# Two percent cobalt, far more than two percent of the surface

Dear colleague,

Your titanium film with 2 percent cobalt, etched in chlorine, can be treated as a host that leaves readily and a solute that leaves only when an ion knocks it off. That division of labour is the premise of the model below. I first set out an attempt that is wrong, because its one bad line is easy to write, and then mend it.

## Conventions and premises

- $c$ is the atomic fraction of cobalt in the bulk, here 0.02, and $\theta$ is the fraction of surface sites held by cobalt.
- $n$ is the number of atoms per volume, taken equal in the alloy and in pure titanium.
- $R_0$ is the recession rate of pure titanium in the same plasma, and $R$ is the steady rate of the alloy.
- $J_i$ is the ion flux, spread evenly over the sites. $Y$ is the number of cobalt atoms removed per ion that lands on a cobalt site.
- Titanium leaves from titanium sites alone, at the flux $nR_0(1-\theta)$. Cobalt leaves at the flux $YJ_i\theta$.
- Each vacated site is refilled from the bulk beneath, with composition $c$. The surface is flat, and cobalt neither diffuses, clusters nor redeposits.

The numbers belong to a model film with these assumed parameters: $n$ = 5 × 10²² cm⁻³, $R_0$ = 5 nm/s, $J_i$ = 5 × 10¹⁵ cm⁻² s⁻¹, $Y$ = 0.2, and a surface site density $N_s$ = 10¹⁵ cm⁻².

## The wrong attempt

**This derivation is wrong, and so is its answer.**

In the steady state, recession delivers titanium to the surface at the flux $(1-c)nR$, and the plasma removes it at $nR_0(1-\theta)$. Hence

$$(1-c)\,nR = nR_0(1-\theta). \qquad (1)$$

The etch keeps exposing fresh alloy, so the surface has the composition of the bulk:

$$\theta = c. \qquad (2)$$

Putting (2) into (1) cancels the factor $1-c$ and gives

$$R = R_0 \qquad \textbf{(wrong)}.$$

According to this, the alloy etches as fast as pure titanium, and the cobalt masks nothing.

## The symptom

Neither $Y$ nor $J_i$ appears in the answer. Let $Y$ go to zero with $R_0$ held fixed. No cobalt can then leave, yet the formula has the film receding at full speed and delivering more cobalt all the while.

Counting cobalt atoms shows the same fault at finite $Y$. With $R=R_0$ and $\theta=c$, cobalt arrives at the flux $cnR_0$ and leaves at $cYJ_i$. The ratio of departure to arrival is

$$\frac{YJ_i}{nR_0},$$

which is 4 percent in the model film. The rest has nowhere to go but the surface. At that surplus, all the sites not yet held by cobalt would be filled after

$$t_\text{fill}=\frac{(1-c)N_s}{c\,(nR_0-YJ_i)},$$

or 2.04 s, by which time the wrong rate has removed 10.2 nm. A coverage fixed at 2 percent contradicts the atom count.

## The faulty line

The fault is line (2). Line (1) is sound.

A freshly cut surface does have $\theta=c$, but that is a starting condition. The cobalt count then obeys

$$N_s\frac{d\theta}{dt}=cnR(t)-YJ_i\theta,\qquad nR(t)=nR_0(1-\theta)+YJ_i\theta, \qquad (3)$$

where $R(t)$ is the rate at that moment. At $\theta=c$ this becomes

$$N_s\frac{d\theta}{dt}=c(1-c)(nR_0-YJ_i).$$

For $0<c<1$, the coverage stays at $c$ only if $YJ_i=nR_0$, that is, if a cobalt site and a titanium site are emptied equally fast. When cobalt is the slower to leave, its coverage rises.

## The mended derivation

Replace (2) by the steady cobalt balance, arrival equal to removal:

$$cnR = YJ_i\theta. \qquad (4)$$

Divide (4) by (1) and define $u$:

$$\frac{\theta}{1-\theta}=\frac{u}{1-c},\qquad u=\frac{c\,nR_0}{YJ_i}.$$

Solving for $\theta$, and then using (1) for the rate, gives

$$\theta=\frac{u}{1-c+u},\qquad R=\frac{R_0}{1-c+u}. \qquad (5)$$

For $c\ll1$, the $c$ standing alone in the denominators drops out, while $u$ stays, since $nR_0/(YJ_i)$ may be large:

$$\boxed{\theta\simeq\frac{u}{1+u},\qquad R\simeq\frac{R_0}{1+u}}$$

Both short forms lie below (5) by the fraction $c/(1+u)$, which is 1.33 percent here.

The limit that defeated the wrong answer now comes out properly: as $Y\to0$ at fixed $R_0$, $u$ grows without bound, $\theta\to1$ and $R\to0$.

Equation (3) also tells how long the surface takes to forget its starting composition. It is linear in $\theta$, and with $\theta(0)=c$ its solution is

$$\theta(t)=\theta_s+(c-\theta_s)e^{-t/\tau},\qquad \tau=\frac{N_s}{cnR_0+(1-c)YJ_i},$$

where $\theta_s$ is the steady coverage in (5). For the model film $\tau$ is 0.676 s.

## The size of the error

The model film has $u$ = 0.500. With (5) for the mended column, and 100 nm of film left to etch once the coverage is steady, the two answers compare as follows.

| Quantity | Wrong | Mended |
|---|---|---|
| Cobalt coverage $\theta$ | 0.02 | 0.338 |
| Etch rate, nm/s | 5 | 3.38 |
| Time for the remaining film, s | 20 | 29.6 |

The slip understates the coverage by a factor of 16.9 and overstates the rate by 48 percent. If you stopped the etch at the wrong time, 32.4 nm of film would remain.

For choosing your next run, it helps to turn the rate in (5) upside down:

$$\frac1R=\frac{1-c}{R_0}+\frac{cn}{YJ_i}.$$

The time per unit depth is a titanium part plus a cobalt part. If a change of chemistry doubles $R_0$ but leaves $YJ_i$ alone, it shortens the first part and not the second. In the model film the alloy rate then rises by a factor of 1.49, not 2. However large $R_0$ becomes, the rate cannot pass $YJ_i/(cn)$, here 10 nm/s. To raise that ceiling at fixed composition, you must raise $YJ_i$.

The wrong rate climbs in step with $R_0$, whereas the mended rate (5) bends over beneath the ceiling $YJ_i/(cn)$. Both are plotted against $R_0$, with $c$ = 0.02, $n$ = 5 × 10²² cm⁻³, $J_i$ = 5 × 10¹⁵ cm⁻² s⁻¹ and $Y$ = 0.2 held fixed. The two nearly agree where titanium itself etches slowly, and the gap widens as $R_0$ grows.

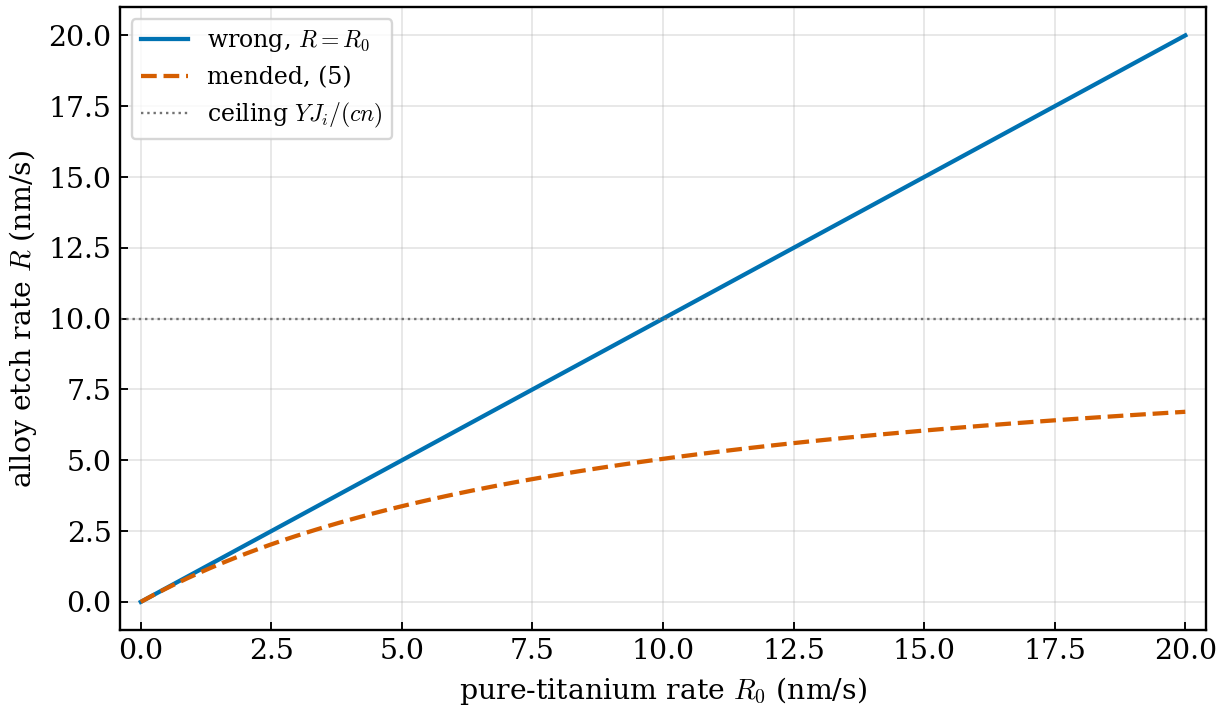

Yours,

the theorist